**Question.** I want to measure the Hall effect on a silicon disc of diameter 10 mm. Four evaporated Al contacts sit on its edge, a quarter turn apart, and each covers 0.3 mm of the edge. The van der Pauw method assumes point contacts on the edge. By what fraction does a contact of finite length lower the Hall signal, and what changes if a contact is a point that sits slightly inward? I would like to see where the factors of $\pi$ come from.

**Answer.** For a disc of diameter $D$ and a weak magnetic field, one voltage contact lowers the signal by the fraction

$$\delta_a\simeq\frac{2a}{\pi D}\quad\text{(point set inward by }a),\qquad \delta_w\simeq\frac{2w}{\pi^2D}\quad\text{(length }w\text{ along the edge)},$$

to leading order in $a/D$ and $w/D$. Five problems build this up.

**Conventions.** The disc is a uniform, isotropic p-type sheet of radius $R=D/2$, centred at the origin, with hole sheet density $p_s$ and Hall factor one. The field $B$ points along $\hat z$, out of the plane. With sheet current density $\mathbf K$,

$$\mathbf E=\rho_s\mathbf K+\rho_H\,\hat z\times\mathbf K,\qquad \rho_H=\frac{B}{qp_s}.$$

Contact 1 is on the left, 2 at the top, 3 on the right and 4 at the bottom. Current $I$ enters at 1 and leaves at 3. The Hall signal $V_H$ is the part of $V_4-V_2$ that is odd in $B$, to first order in $B$. Contacts are equipotentials without contact resistance.

## Problem 1: the ideal signal

*Show that four point contacts on the edge give $V_H=\rho_HI$.*

**Solution.** In the steady state $\nabla\cdot\mathbf K=0$ and $\nabla\times\mathbf E=0$. Since $\nabla\times(\hat z\times\mathbf K)=\hat z\,\nabla\cdot\mathbf K=0$, it follows that $\nabla\times\mathbf K=0$ too. The normal component of $\mathbf K$ on the edge is fixed: zero except at the two current points. These conditions determine $\mathbf K$ and do not contain $B$, so the current pattern is the same with and without the field.

The odd part of $V_4-V_2=\int_4^2\mathbf E\cdot d\mathbf l$ is therefore

$$V_H=\rho_H\int_4^2\hat z\cdot(\mathbf K\times d\mathbf l)=\rho_H\int_{-R}^{R}K_x\,dy=\rho_HI .$$

The Hall signal counts the current that passes between the voltage contacts.

## Problem 2: a point contact set inward

*Contact 2 is a point at $(0,R-a)$. Find the lost fraction.*

**Solution.** A voltage point draws no current, so $\mathbf K$ is unchanged. The current passing between contact 2 and the edge is no longer counted.

A source on the edge gives a radial density $I/(\pi r)$ at distance $r$. Its component normal to the circular edge is $\frac{I}{\pi r}\cdot\frac{r}{2R}=\frac{I}{2\pi R}$, the same all round, and the sink cancels it. Source plus sink thus satisfy the edge condition. On the line $x=0$ they add to

$$K_x(0,y)=\frac{2I}{\pi}\,\frac{R}{R^2+y^2}.$$

Integrating from $-R$ to $R-a$ and subtracting from $I$ gives

$$\delta_a=\frac12-\frac2\pi\arctan\!\Big(1-\frac aR\Big)=\frac2\pi\arctan\frac{a}{D-a}\;\simeq\;\frac{2a}{\pi D}.$$

The leading term is the edge density $K_x(0,R)=2I/(\pi D)$ times $a$, divided by $I$.

## Problem 3: what an extended contact measures

*Contact 2 now covers part of the edge; the others are points on the edge. Express the lost fraction through two zero-field current patterns.*

**Solution.** Let $\mathbf K$ be the actual pattern. Let $\tilde{\mathbf K}$ be the zero-field pattern when $I$ enters at 2 and leaves at 4, with $\tilde{\mathbf E}=\rho_s\tilde{\mathbf K}$. Writing the fields as gradients of potentials and integrating by parts over the disc,

$$\int\mathbf E\cdot\tilde{\mathbf K}\,dA=I(V_2-V_4),\qquad \int\tilde{\mathbf E}\cdot\mathbf K\,dA=I(\tilde V_1-\tilde V_3).$$

In the difference of the integrands the $\rho_s$ terms cancel:

$$I(V_2-V_4)=I(\tilde V_1-\tilde V_3)+\rho_H\int\hat z\cdot(\mathbf K\times\tilde{\mathbf K})\,dA .$$

The first term on the right belongs to the zero-field pattern and has no part odd in $B$. To first order, $\mathbf K$ in the last integral may be replaced by its zero-field form.

Introduce the stream function $\psi$ by $K_x=\partial_y\psi$, $K_y=-\partial_x\psi$, with $\psi=0$ on the lower insulating edge and $\psi=I$ on the upper one. Then $\hat z\cdot(\mathbf K\times\tilde{\mathbf K})=\nabla\psi\cdot\tilde{\mathbf K}$, and because $\nabla\cdot\tilde{\mathbf K}=0$,

$$V_H=-\frac{\rho_H}{I}\oint\psi\,\tilde K_n\,ds ,$$

where $n$ is the outward normal. At contact 4, $\psi=0$. At contact 2, $\tilde K_n=-Ip(s)$, where $p$ is the normalised density of current when this contact is driven. There $\psi=I(1-g)$, where $Ig(s)$ is the current that has entered the metal between its left end and $s$ when the contact floats. Hence

$$V_H=\rho_HI(1-\delta_w),\qquad \delta_w=\int_2 p\,g\,ds .$$

The metal diverts current around part of the sheet, and the loss is the diverted fraction averaged with weight $p$.

## Problem 4: the loss for length $w$

*Evaluate $\delta_w$.*

**Solution.** Map the disc to the lower half-plane by

$$\zeta=i\,\frac{z-i}{z+i},\qquad z=\frac{x+iy}{R}.$$

An edge point at clockwise angle $\theta$ from the top goes to $X=\tan(\theta/2)$. Contacts 1, 3 and 4 go to $-1$, $1$ and $\infty$, and contact 2 becomes $|X|\le c$ with $c=\tan\frac{w}{2D}$. A conformal map preserves the current through every arc, so $g$ and $p\,ds$ carry over.

*Driven contact.* The field $\tilde K_x-i\tilde K_y\propto1/\sqrt{\zeta^2-c^2}$ is normal to the metal and tangential to the insulating edge. Therefore

$$p(X)=\frac{1}{\pi\sqrt{c^2-X^2}} .$$

*Floating contact.* Take

$$K_x-iK_y=\frac{2I}{\pi}\,\frac{\sqrt{1-c^2}\;\zeta}{(1-\zeta^2)\sqrt{\zeta^2-c^2}},$$

with the root behaving as $\zeta$ at infinity. The residues at $\zeta=\mp1$ are $\pm I/\pi$, which is a source and a sink of strength $I$ in a half-plane. On the metal $K_x=0$, and $K_y$ is odd in $X$, so the net current into the contact vanishes. Integrating $K_y$ from $-c$ to $X$ gives

$$g(X)=\frac2\pi\arctan\sqrt{\frac{c^2-X^2}{1-c^2}} .$$

With $X=c\sin\varphi$ the average becomes

$$\delta_w=\frac{4}{\pi^2}\int_0^{\pi/2}\arctan(\kappa\cos\varphi)\,d\varphi,\qquad \kappa=\frac{c}{\sqrt{1-c^2}} .$$

For small $w/D$, $\kappa\simeq w/(2D)$ and the integral tends to $\kappa$, so

$$\delta_w\simeq\frac{2w}{\pi^2D}.$$

One factor $1/\pi$ comes from the edge current density, the other from the average over the contact. For $a=w$ the leading loss of the displaced point is $\pi$ times that of the edge contact.

Contact length $w$ or inward shift $a$ runs along the horizontal axis, and the loss from one voltage contact is plotted for $D=$ 10 mm with the other three contacts ideal. The full loss of the displaced point bends upward from its leading formula, while that of the edge contact stays close to its straight line.

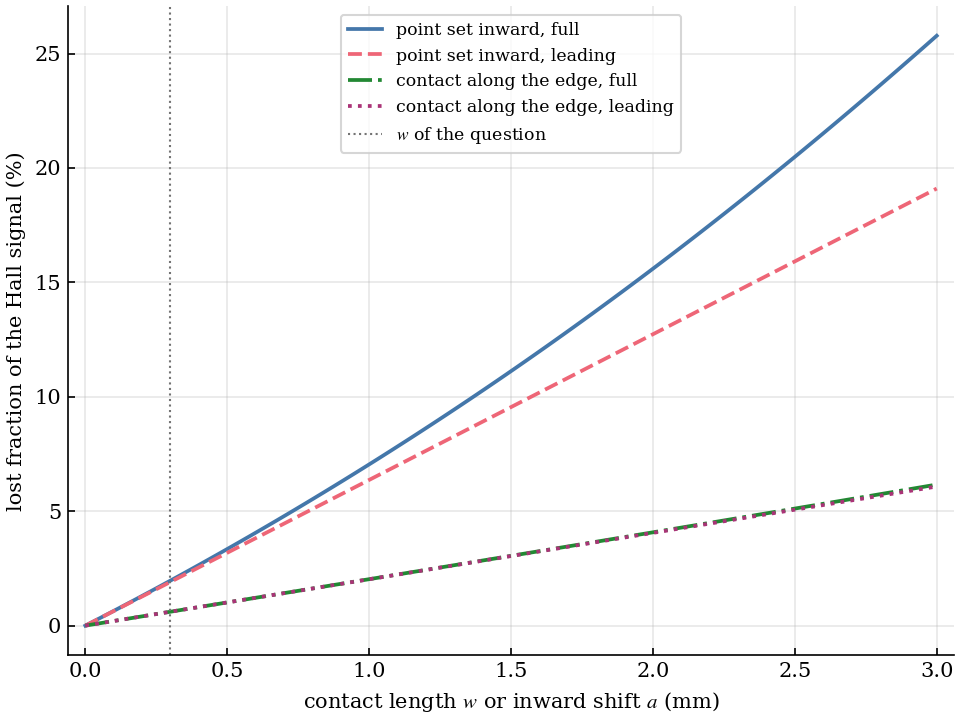

## Problem 5: the silicon disc

*Take $D=$ 10 mm and $w=$ 0.3 mm, with Al touching the sheet along the edge and having no radial depth. (a) Find the loss from one contact, and compare a point set inward by 0.3 mm. (b) Find the loss when all four contacts have length $w$. (c) A made-up reading is $V_H=$ 6.1 mV at $I=$ 1 mA and $B=$ 0.5 T. Find $p_s$.*

**Solution.** (a) With the other three contacts ideal:

| Voltage contact | Leading formula | Full expression |
|---|---|---|
| 0.3 mm along the edge | 0.608 % | 0.608 % |
| point, 0.3 mm inward | 1.91 % | 1.97 % |

(b) Let $\alpha=w/D$, the half-angle of each contact seen from the centre. For four equal contacts the zero-field pattern is

$$K_x-iK_y=\frac{C(1+z^2)}{\sqrt{z^8-2z^4\cos4\alpha+1}} .$$

On the edge $z=e^{i\theta}$, multiplication by $z$ gives the radial component minus $i$ times the tangential one:

$$K_r-iK_\theta=\pm\frac{2C\cos\theta}{\sqrt{2\cos4\theta-2\cos4\alpha}} .$$

This is real on the contacts and imaginary between them, as required. It is odd about the centres of contacts 2 and 4, which therefore carry no net current.

Let $t$ be the angle from a contact's centre. For small $\alpha$ the driven contacts have density $1/(\pi\sqrt{\alpha^2-t^2})$ per unit angle, and the floating ones have $g=\sqrt{\alpha^2-t^2}/\pi$. The average of $g$ is $2\alpha/\pi^2$, as in Problem 4.

The boundary integral of Problem 3 now has a part from each contact. Contacts 2 and 4 each lower $V_H/(\rho_HI)$ by this average. On contacts 1 and 3, integration by parts exchanges the roles of $\psi$ and the stream function of $\tilde{\mathbf K}$, which is the same pattern turned by a quarter turn. They give the same loss, so

$$\delta_{\text{four}}\simeq\frac{8w}{\pi^2D},$$

which is 2.43 % here.

(c) From $V_H=\rho_HI(1-\delta_{\text{four}})$ and $\rho_H=B/(qp_s)$,

$$p_s=\frac{IB}{qV_H}\,(1-\delta_{\text{four}}).$$

The point-contact formula, without the bracket, gives 5.116 × 10¹³ cm$^{-2}$. The corrected value is 4.992 × 10¹³ cm$^{-2}$. Ignoring the contact length makes the Hall voltage look like that of a sheet with more holes.